\section*{Reading an axial hyperfine tensor as an s--p hybrid}

Consider a dangling bond at the interface between a semiconductor and a gate oxide, occupied by one unpaired electron. If the atom that carries the bond has a nuclear spin, the electron feels a magnetic coupling that depends on the direction of the applied field. Two coupling constants, one along the bond and one across it, give two properties of the orbital: how much of it sits on the atom, and how that part divides into s and p character. This tutorial derives the relation twice and applies it to a model centre.

\subsection*{Model and conventions}

The nucleus is at the origin and the bond points along $z$. The unit vector to a point is $\mathbf n=\mathbf r/r$, and $\theta$ is its angle to $z$. The electron has spin $S=1/2$, the nucleus has spin $I=1/2$, and both spin operators are dimensionless. The moments are
\begin{equation}
\boldsymbol\mu_e=-g\mu_B\mathbf S,\qquad
\boldsymbol\mu_n=g_N\mu_N\mathbf I ,
\end{equation}
with an isotropic $g$. The hyperfine Hamiltonian is $H=\mathbf S\cdot\mathsf A\cdot\mathbf I$, so $\mathsf A$ is an energy. Numerical couplings are quoted as $A/h$ in MHz.

The orbital of the unpaired electron is $\psi=\eta\varphi+\chi$. The normalised hybrid $\varphi$ belongs to the central atom, and $\chi$ is the part on other atoms, taken orthogonal to $\varphi$. The hybrid is
\begin{equation}
\varphi=\alpha\,\psi_s(r)+\beta\,\psi_p,\qquad
\psi_p=\sqrt{\frac{3}{4\pi}}\,R(r)\cos\theta,\qquad
\alpha^2+\beta^2=1 ,
\end{equation}
with real functions and $\int_0^\infty R^2r^2\,dr=1$. Thus $\eta^2$ is the weight of the electron on the atom, and $\alpha^2$ and $\beta^2$ are the s and p shares of that weight.

Three simplifications define the model. The density terms that contain $\chi$ are dropped from the coupling to this nucleus. All other electrons are paired and carry no spin density. Orbital magnetism is left out. The spin density that acts on the nucleus is then
\begin{equation}
\rho=\eta^2\left(\alpha^2\psi_s^2+2\alpha\beta\,\psi_s\psi_p+\beta^2\psi_p^2\right).
\label{eq:rho}
\end{equation}
Two abbreviations keep the algebra short:
\begin{equation}
P=\frac{\mu_0}{4\pi}\,g\mu_B\,g_N\mu_N,\qquad
\langle r^{-3}\rangle_p=\int_0^\infty\frac{R^2}{r}\,dr .
\end{equation}
Near the nucleus $\psi_s$ is finite and $R$ is proportional to $r$, so the last integral converges there.

\subsection*{The result}

The tensor is diagonal, with $A_{zz}=A_\parallel$ and $A_{xx}=A_{yy}=A_\perp$, where
\begin{equation}
A_\parallel=a+2b,\qquad A_\perp=a-b,
\label{eq:axial}
\end{equation}
\begin{equation}
a=\frac{2\mu_0}{3}\,g\mu_B\,g_N\mu_N\,\eta^2\alpha^2|\psi_s(0)|^2,
\qquad
b=\frac25\,\frac{\mu_0}{4\pi}\,g\mu_B\,g_N\mu_N\,\eta^2\beta^2\langle r^{-3}\rangle_p .
\label{eq:ab}
\end{equation}

\subsection*{Derivation 1: the electron in the field of the nucleus}

This route takes the field of the nuclear moment and averages it over the electron density.

\textbf{Step 1: the field outside the nucleus.} The vector potential of the nuclear moment is $(\mu_0/4\pi)\,\boldsymbol\mu_n\times\mathbf r/r^3$, and its curl is
\begin{equation}
\mathbf B_n(\mathbf r)=\frac{\mu_0}{4\pi}\,
\frac{3\mathbf n(\mathbf n\cdot\boldsymbol\mu_n)-\boldsymbol\mu_n}{r^3}.
\label{eq:dipole}
\end{equation}

\textbf{Step 2: the field integrated over a small ball.} The expression above does not describe the interior of the nucleus. The integral of the field over a ball that encloses the nucleus is nevertheless fixed by the vector potential on its surface, because the volume integral of a curl equals the surface integral of $\mathbf n\times$ the vector:
\begin{equation}
\int_{\rm ball}\mathbf B_n\,d^3r
=\frac{\mu_0}{4\pi}\int\mathbf n\times(\boldsymbol\mu_n\times\mathbf n)\,d\Omega
=\frac{\mu_0}{4\pi}\int\left[\boldsymbol\mu_n-\mathbf n(\mathbf n\cdot\boldsymbol\mu_n)\right]d\Omega .
\end{equation}
The radius has cancelled. The angular average of $n_in_j$ is $\delta_{ij}/3$, so the last integral is $(8\pi/3)\boldsymbol\mu_n$ and
\begin{equation}
\int_{\rm ball}\mathbf B_n\,d^3r=\frac{2\mu_0}{3}\,\boldsymbol\mu_n .
\end{equation}

\textbf{Step 3: the contact term.} Let the nucleus shrink to a point first and the ball radius $\delta$ go to zero afterwards. Inside the ball, $\rho-\rho(0)$ grows at most linearly with $r$, while the field grows at most as $r^{-3}$. With the volume element $r^2\,dr\,d\Omega$, this difference contributes a term of order $\delta$, which vanishes. The ball therefore contributes $(2\mu_0/3)\boldsymbol\mu_n\rho(0)$ to the averaged field. Since $\psi_p$ vanishes at the nucleus,
\begin{equation}
\rho(0)=\eta^2\alpha^2|\psi_s(0)|^2 .
\end{equation}
The interaction is $-\boldsymbol\mu_e\cdot\mathbf B_n=+g\mu_B\mathbf S\cdot\mathbf B_n$. The ball thus gives the term $a\,\mathbf S\cdot\mathbf I$ with the $a$ of Eq.~(\ref{eq:ab}).

\textbf{Step 4: the dipolar term.} Outside the ball the coupling is
\begin{equation}
A^{\rm dip}_{ij}=P\int\rho\,\frac{3n_in_j-\delta_{ij}}{r^3}\,d^3r .
\end{equation}
The three parts of the density in Eq.~(\ref{eq:rho}) are taken in turn.
\begin{itemize}
\item The s part is spherical, and the angular average of $3n_in_j-\delta_{ij}$ is zero. It contributes nothing.
\item The mixed part changes sign under $\mathbf r\to-\mathbf r$, whereas the dipolar factor does not. It contributes nothing.
\item The p part has the angular weight $(3/4\pi)\cos^2\theta$. With this weight $\langle n_z^2\rangle=3/5$ and $\langle n_x^2\rangle=\langle n_y^2\rangle=1/5$, and the averages of $n_in_j$ with $i\neq j$ vanish.
\end{itemize}
The p part gives
\begin{equation}
\langle3n_z^2-1\rangle=\frac45,\qquad
\langle3n_x^2-1\rangle=\langle3n_y^2-1\rangle=-\frac25 .
\end{equation}
Multiplication by $P\eta^2\beta^2\langle r^{-3}\rangle_p$ yields $2b$ along the bond and $-b$ across it, with the $b$ of Eq.~(\ref{eq:ab}). Adding the contact term gives Eq.~(\ref{eq:axial}).

\subsection*{Derivation 2: the nucleus in the field of the spin current}

This route reverses the roles. The electron spin is a magnetised cloud, its magnetisation is replaced by a current, and the Biot--Savart law gives the field at the nucleus. Neither a dipole field nor a ball around the origin is needed.

\textbf{Step 1: the current.} For a spin state with expectation value $\langle\mathbf S\rangle$, the magnetisation is $\rho\,\mathbf m$ with $\mathbf m=-g\mu_B\langle\mathbf S\rangle$. Its current density is
\begin{equation}
\mathbf J=\nabla\times(\rho\,\mathbf m)=\nabla\rho\times\mathbf m .
\end{equation}

\textbf{Step 2: the field at the nucleus.} The Biot--Savart law at the origin reads
\begin{equation}
\mathbf B(0)=\frac{\mu_0}{4\pi}\int\frac{\mathbf r\times\mathbf J}{r^3}\,d^3r
=\frac{\mu_0}{4\pi}\int\frac{(\mathbf r\cdot\mathbf m)\nabla\rho-\mathbf m\,(\mathbf r\cdot\nabla\rho)}{r^3}\,d^3r .
\end{equation}
Written in components, $B_i(0)=(\mu_0/4\pi)\sum_jG_{ij}m_j$ with
\begin{equation}
G_{ij}=\int\frac{r_j\,\partial_i\rho-\delta_{ij}\,r\,\partial_r\rho}{r^3}\,d^3r .
\label{eq:G}
\end{equation}
The energy $-\boldsymbol\mu_n\cdot\mathbf B(0)$ is linear in $\langle\mathbf S\rangle$. Comparison with $\mathbf S\cdot\mathsf A\cdot\mathbf I$ for every spin direction gives $A_{ji}=P\,G_{ij}$. The density is unchanged by rotations about $z$ and by reflections in planes that contain $z$. Hence $\mathsf G$ is diagonal with $G_{xx}=G_{yy}$, and two numbers determine it: its trace and $G_{zz}$.

\textbf{Step 3: the trace.} Summing the diagonal elements leaves $(1-3)\,r\,\partial_r\rho$ in the numerator, so
\begin{equation}
{\rm Tr}\,\mathsf G=-2\int d\Omega\int_0^\infty\partial_r\rho\,dr=8\pi\rho(0).
\label{eq:trace}
\end{equation}
One third of $P\,{\rm Tr}\,\mathsf G$ is the mean coupling $(8\pi/3)P\rho(0)$, which equals $a$.

\textbf{Step 4: the element along the bond.} In polar coordinates $z\,\partial_z=r\cos^2\theta\,\partial_r-\sin\theta\cos\theta\,\partial_\theta$. Therefore
\begin{equation}
G_{zz}=-\int\frac{r\sin^2\theta\,\partial_r\rho+\sin\theta\cos\theta\,\partial_\theta\rho}{r^3}\,d^3r .
\end{equation}
The s part is spherical, so its $G_{zz}$ is one third of its trace, $(8\pi/3)\eta^2\alpha^2|\psi_s(0)|^2$. The mixed part is odd under $\mathbf r\to-\mathbf r$ and integrates to zero. For the p part, $\rho_p=\eta^2\beta^2(3/4\pi)R^2\cos^2\theta$, and both terms acquire the angular factor $\sin^2\theta\cos^2\theta$, whose integral over the sphere is $8\pi/15$:
\begin{equation}
G_{zz}^{(p)}=\frac25\,\eta^2\beta^2
\left[-\int_0^\infty\frac{d(R^2)}{dr}\,dr+2\int_0^\infty\frac{R^2}{r}\,dr\right]
=\frac45\,\eta^2\beta^2\langle r^{-3}\rangle_p .
\end{equation}
The first integral vanishes because $R$ is zero at both limits. Multiplied by $P$, the p part contributes $2b$. Its trace is zero by Eq.~(\ref{eq:trace}), so it contributes $-b$ to each of the two transverse elements. Together with $a$ from the s part, this is again Eq.~(\ref{eq:axial}).

\subsection*{Solving for the orbital}

Equation (\ref{eq:axial}) inverts to
\begin{equation}
a=\frac{A_\parallel+2A_\perp}{3},\qquad b=\frac{A_\parallel-A_\perp}{3}.
\end{equation}
Let $a_{\rm at}$ be the value of $a$ for $\eta^2\alpha^2=1$, and $b_{\rm at}$ the value of $b$ for $\eta^2\beta^2=1$. Then $a/a_{\rm at}=\eta^2\alpha^2$ and $b/b_{\rm at}=\eta^2\beta^2$. Their sum and their quotient are
\begin{equation}
\eta^2=\frac{a}{a_{\rm at}}+\frac{b}{b_{\rm at}},\qquad
\frac{\alpha^2}{\beta^2}=\frac{a\,b_{\rm at}}{b\,a_{\rm at}}
=\frac{3}{20\pi}\,\frac{a}{b}\,\frac{\langle r^{-3}\rangle_p}{|\psi_s(0)|^2}.
\end{equation}
The factors $g$ and $g_N$ cancel in the s--p ratio but remain in $\eta^2$.

\subsection*{From line splittings to a signed tensor}

Let the applied field make an angle $\vartheta$ with the bond. Take the electron Zeeman energy as large compared with the hyperfine coupling, and neglect the nuclear Zeeman energy. The electron spin is then quantised along the field, and the nucleus sees a coupling vector with components $A_\parallel\cos\vartheta$ and $A_\perp\sin\vartheta$. The two resonance lines are separated in energy by its length,
\begin{equation}
K(\vartheta)=\sqrt{A_\parallel^2\cos^2\vartheta+A_\perp^2\sin^2\vartheta}.
\end{equation}
At fixed microwave frequency their separation in field is $K/(g\mu_B)$. The squares remove the signs of $A_\parallel$ and $A_\perp$; here they are taken from the model.

\subsection*{Worked example}

The model centre has an assumed $g=2.0$ and an assumed $g_N=1.1$. Its atomic orbitals have the assumed values $|\psi_s(0)|^2=35$~\AA$^{-3}$ and $\langle r^{-3}\rangle_p=18$~\AA$^{-3}$. The made-up readings are $|A_\parallel|/h=440$~MHz and $|A_\perp|/h=250$~MHz. They correspond to field separations of 15.7~mT and 8.93~mT. At $\vartheta=\pi/6$ the splitting is 401~MHz.

\textbf{Signs.} With positive $g$ and $g_N$, Eq.~(\ref{eq:ab}) requires $a\geq0$ and $b\geq0$. If $A_\parallel$ is positive and $A_\perp$ negative, $a/h$ is −20.0~MHz, which is forbidden. Reversing both of these signs makes $b$ negative, and two negative couplings make $a$ negative. Two positive couplings remain.

\textbf{Decomposition.} The steps give the following values.

\begin{center}
\begin{tabular}{lll}
Quantity & s channel & p channel\\
\hline
Coupling of the centre (MHz) & $a/h=313$ & $b/h=63.3$\\
Atomic coupling (MHz) & $a_{\rm at}/h=4560$ & $b_{\rm at}/h=112$\\
Weight & $\eta^2\alpha^2=0.0687$ & $\eta^2\beta^2=0.566$\\
\end{tabular}
\end{center}

The weights add up to $\eta^2=0.634$. Within the hybrid, $\alpha^2=0.108$ and $\beta^2=0.892$, so the s--p ratio is $\alpha^2/\beta^2=0.121$. Although $a$ is larger than $b$, the orbital is mainly p-like, because $a_{\rm at}$ exceeds $b_{\rm at}$ by a still larger factor.

As the coupling across the bond approaches the one along it, the weight $\eta^2$ on the atom falls, while the s share $\alpha^2$ of the hybrid rises to 1 at equal couplings. Both quantities are plotted against a positive $A_\perp/h$, with $A_\parallel/h=440$~MHz and the atomic couplings of the model centre held fixed. The vertical line marks the reading of 250~MHz.

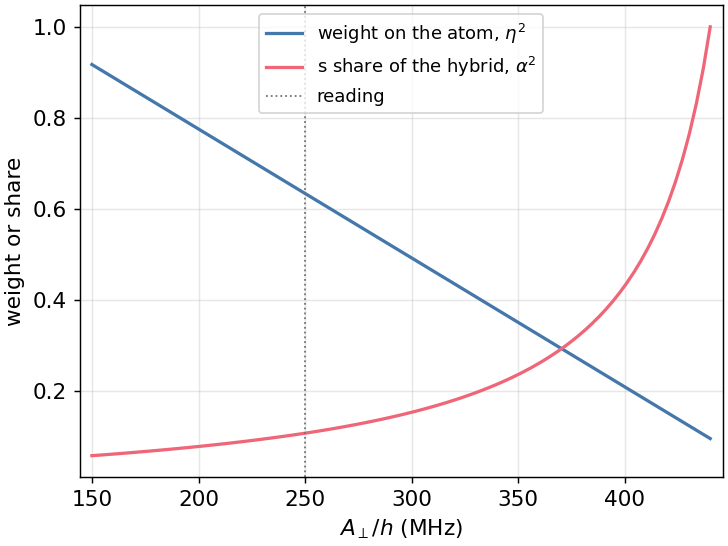

\textbf{Sensitivity.} For small changes of the atomic couplings at fixed readings,
\begin{equation}
\frac{\delta\eta^2}{\eta^2}=-\alpha^2\,\frac{\delta a_{\rm at}}{a_{\rm at}}-\beta^2\,\frac{\delta b_{\rm at}}{b_{\rm at}} .
\end{equation}
Here $\beta^2$ exceeds $\alpha^2$, so a given small relative change of $\langle r^{-3}\rangle_p$ shifts $\eta^2$ more than the same relative change of $|\psi_s(0)|^2$. Raising $\langle r^{-3}\rangle_p$ by one tenth lowers $\eta^2$ from 0.634 to 0.583.

\textbf{Check with explicit orbitals.} Take $\psi_s=\sqrt{\kappa_s^3/\pi}\,e^{-\kappa_sr}$ and $\psi_p=\sqrt{\kappa_p^5/\pi}\,r\cos\theta\,e^{-\kappa_pr}$. They have $|\psi_s(0)|^2=\kappa_s^3/\pi$ and $\langle r^{-3}\rangle_p=\kappa_p^3/3$, which fixes $\kappa_s$ and $\kappa_p$. Integration of Eq.~(\ref{eq:G}) with the weights just found returns 440~MHz along the bond and 250~MHz across it, in agreement with the readings.

\subsection*{What each route assumes}

Both routes share the premises of the model: one unpaired electron in a real orbital, an axial s--p hybrid on the atom, an isotropic $g$, and no coupling from $\chi$, from spin polarisation of paired electrons or from orbital motion. Both treat the hyperfine energy to first order, as an average over the unperturbed orbital.

\textbf{Derivation 1} assumes a nuclear moment with a pure dipole field outside the nucleus, and a nucleus small enough for the density to be constant across it. The contact term arises from the field inside the ball, and the order of limits matters: the nucleus shrinks before the ball does.

\textbf{Derivation 2} assumes that the electron spin acts as a magnetisation with current $\nabla\times(\rho\,\mathbf m)$, and that the nucleus is a point moment that samples the field at the origin. It needs a density that is finite at the nucleus, has an integrable gradient term in Eq.~(\ref{eq:G}), and vanishes at large distance. The contact term arises from the radial slope of the density, integrated from the nucleus outwards.